# Salt diffusion in a polymer electrolyte: which potential drives the ions?

## The problem

A film of LiTFSI in poly(ethylene oxide) is held at 90 °C, that is 363.15 K, and at uniform pressure. It is at open circuit, and its salt content falls along $z$. What is the flux of Li⁺ relative to the polymer?

**Conventions.** The species are $+$ (Li⁺), $-$ (TFSI⁻) and $0$ (the polymer, counted in ether repeat units). Concentrations $c_i$ are molar, $c_T=\sum_i c_i$, and $\mathbf v_i$ is the mean velocity of species $i$. Electroneutrality gives $c_+=c_-=c$. Along $z$, $u_\pm$ denotes an ion's velocity relative to the polymer.

**Model.** The film is treated as an ideal mixture, $\mu_i=\mu_i^\circ+RT\ln x_i$ with $x_i=c_i/c_T$. At the plane considered, the ionic mole fraction $x$ obeys $d\ln x/dz=-1/\ell$. All parameters are assumed:

- $c$ = 1600 mol/m³ and $c_0$ = 20000 mol/m³
- $D_{+0}$ = 10⁻¹² m²/s, $D_{-0}$ = 4 × 10⁻¹² m²/s and $D_{+-}$ = 10⁻¹² m²/s
- $\ell$ = 0.2 mm

## An attempt that is wrong

**Warning: this section contains an error and ends in a wrong answer.**

Take the dissipation to be

$$T\sigma=-\sum_i c_i\mathbf v_i\cdot\nabla\mu_i .\tag{W1}$$

Relate the forces linearly to the velocity differences:

$$c_i\nabla\mu_i=\sum_{j\ne i}K_{ij}(\mathbf v_j-\mathbf v_i),\qquad K_{ij}=\frac{RT\,c_ic_j}{c_TD_{ij}} .\tag{W2}$$

Write $K_+=K_{+0}$, $K_-=K_{-0}$ and $\gamma=K_{+-}$. Both ions feel the same force per volume, $f=-c\,d\mu_\pm/dz=cRT/\ell$, so

$$f=K_+u_++\gamma(u_+-u_-),\qquad f=K_-u_-+\gamma(u_--u_+).$$

With $\Delta=K_+K_-+\gamma(K_++K_-)$ the solution is

$$u_+=\frac{f(K_-+2\gamma)}{\Delta},\qquad u_-=\frac{f(K_++2\gamma)}{\Delta}.\tag{W3}$$

The wrong answer is a Li⁺ flux $cu_+$ of 1.09 × 10⁻⁵ mol/(m² s).

## The symptom

**Predict:** what current density does (W3) imply, and what should it be at open circuit?

It implies

$$i=Fc(u_+-u_-)=\frac{Fcf(K_--K_+)}{\Delta},$$

which is −1.92 A/m² here. Electroneutrality and charge conservation make the current density in this one-dimensional film the same at every $z$, and open circuit sets it to zero. The attempt contradicts its own conditions.

A second test uses a film of uniform composition. There $\nabla\mu_i=0$, so (W2) gives $u_+=u_-=0$ whatever voltage is applied. The attempt has made the electrolyte an insulator.

## The faulty line

**Predict:** which line fails, (W1), (W2) or (W3)?

The first one. It leaves out the electrical power $-\mathbf i\cdot\nabla\phi$, where $\mathbf i=F\sum_i z_ic_i\mathbf v_i$, $z_i$ is the charge number and $\phi$ is the electric potential. Line (W2) inherits the omission, and (W3) solves the inherited equations correctly.

Two checks miss the slip. The Gibbs–Duhem equation at uniform $T$ and $p$ gives $\sum_i c_i\nabla\mu_i=0$. Adding a common velocity to all species therefore leaves even (W1) unchanged, and the forces in (W2) sum to zero as they should.

## The mended derivation

**Step 1: the entropy production.** Assume uniform $T$ and $p$, electroneutrality, no reactions, no viscous dissipation, and neither a magnetic field nor rotation. Adding the electrical power gives

$$T\sigma=-\sum_i c_i\mathbf v_i\cdot\nabla\tilde\mu_i,\qquad \nabla\tilde\mu_i=\nabla\mu_i+z_iF\nabla\phi .$$

The driving force contains the electrochemical potential $\tilde\mu_i$.

**Predict:** does the sum of the forces still vanish?

Yes. The added part is $F\nabla\phi\sum_i z_ic_i$, which is zero by electroneutrality. Hence $\sum_i c_i\nabla\tilde\mu_i=0$.

**Step 2: independent forces.** For $n$ species, this sum rule removes the force on species 0:

$$T\sigma=-\sum_{i\ne0}c_i\nabla\tilde\mu_i\cdot(\mathbf v_i-\mathbf v_0).$$

In an isotropic medium with linear response,

$$-c_i\nabla\tilde\mu_i=\sum_{j\ne0}M_{ij}(\mathbf v_j-\mathbf v_0),\qquad M_{ij}=M_{ji},$$

where the symmetry is Onsager reciprocity. The second law requires $M$ to be positive semidefinite.

**Step 3: pair coefficients.** Define $K_{ij}=-M_{ij}$ for different $i,j\ne0$, and $K_{i0}=K_{0i}=\sum_{j\ne0}M_{ij}$. Substitution gives

$$\boxed{c_i\nabla\tilde\mu_i=\sum_{j\ne i}K_{ij}(\mathbf v_j-\mathbf v_i),\qquad K_{ij}=\frac{RT\,c_ic_j}{c_TD_{ij}}}$$

The equation for species 0 follows from the sum rule. The second relation defines $D_{ij}$ for nonzero $K_{ij}$, so $D_{ij}=D_{ji}$.

**Predict:** how many equations and coefficients are independent?

There are $n-1$ independent equations, because the $n$ equations sum to zero. The symmetric pairs supply $n(n-1)/2$ coefficients, which makes three for this electrolyte.

**Step 4: the dissipation.** Insert the boxed law into $T\sigma$ and combine the terms $ij$ and $ji$:

$$T\sigma=\frac12\sum_{i,j}K_{ij}|\mathbf v_i-\mathbf v_j|^2 .$$

Velocity differences alone appear, so the result is independent of the reference frame.

## Back to the film

Let $E=-d\phi/dz$. The forces per volume are now $f+FcE$ on Li⁺ and $f-FcE$ on TFSI⁻.

**Predict:** with the current zero, which coefficient drops out?

Zero current means $u_+=u_-=u$, so the ion–ion friction $\gamma$ drops out:

$$f+FcE=K_+u,\qquad f-FcE=K_-u .$$

The sum of these equations gives the velocity, and their difference then gives the field:

$$u=\frac{2f}{K_++K_-}=\frac{2c_T}{c_0\ell}\,\frac{D_{+0}D_{-0}}{D_{+0}+D_{-0}},\qquad E=\frac{RT}{F\ell}\,\frac{D_{-0}-D_{+0}}{D_{-0}+D_{+0}} .$$

The field is 93.9 V/m. It points along $+z$, so it pulls Li⁺ forward and holds TFSI⁻ back until they move together.

The two ion velocities start far apart at $E=0$, which is the wrong attempt, and meet at the open-circuit field, where both are 9.28 nm/s. The curves show $u_+$ and $u_-$ from the forces $f\pm FcE$ with the ion–ion friction included, as $E$ is varied freely. The temperature of 90 °C, the composition, its gradient and the three $D_{ij}$ are held at the values of the model film.

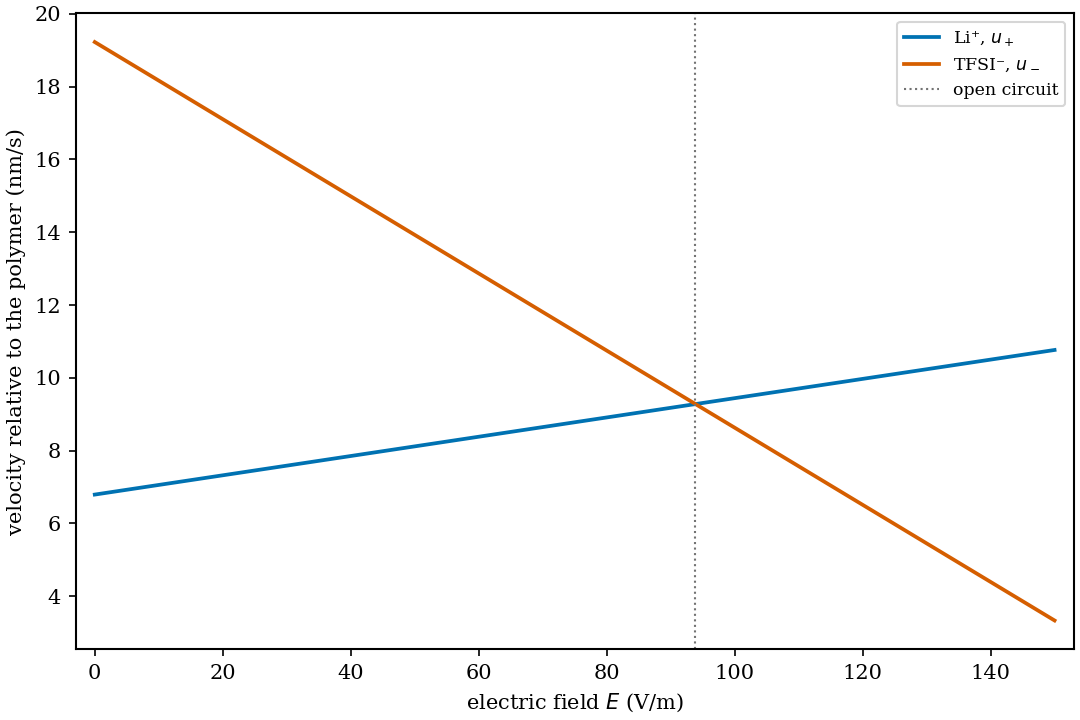

## The size of the error

| Quantity in the model film | Wrong | Mended |
|---|---:|---:|
| Li⁺ flux, mol/(m² s) | 1.09 × 10⁻⁵ | 1.48 × 10⁻⁵ |
| TFSI⁻ flux, mol/(m² s) | 3.08 × 10⁻⁵ | 1.48 × 10⁻⁵ |
| Current density, A/m² | −1.92 | 0 |
| Dissipation, W/m³ | 628 | 448 |

The slip makes the Li⁺ flux too small by 26.8 percent and the TFSI⁻ flux too large by a factor of 2.07.

**Predict:** what current would the field $E$ drive in a film of uniform composition?

Setting $f=0$ in the mended equations gives $i=\kappa E$, with

$$\kappa=\frac{F^2c^2(K_++K_-)}{\Delta},$$

which is 0.0204 S/m, where the slip gave zero. Inserting $E$ yields

$$\kappa E=\frac{Fcf(K_+-K_-)}{\Delta}.$$

This is the false current with its sign reversed. The field that the wrong attempt left out drives exactly the current needed to cancel it.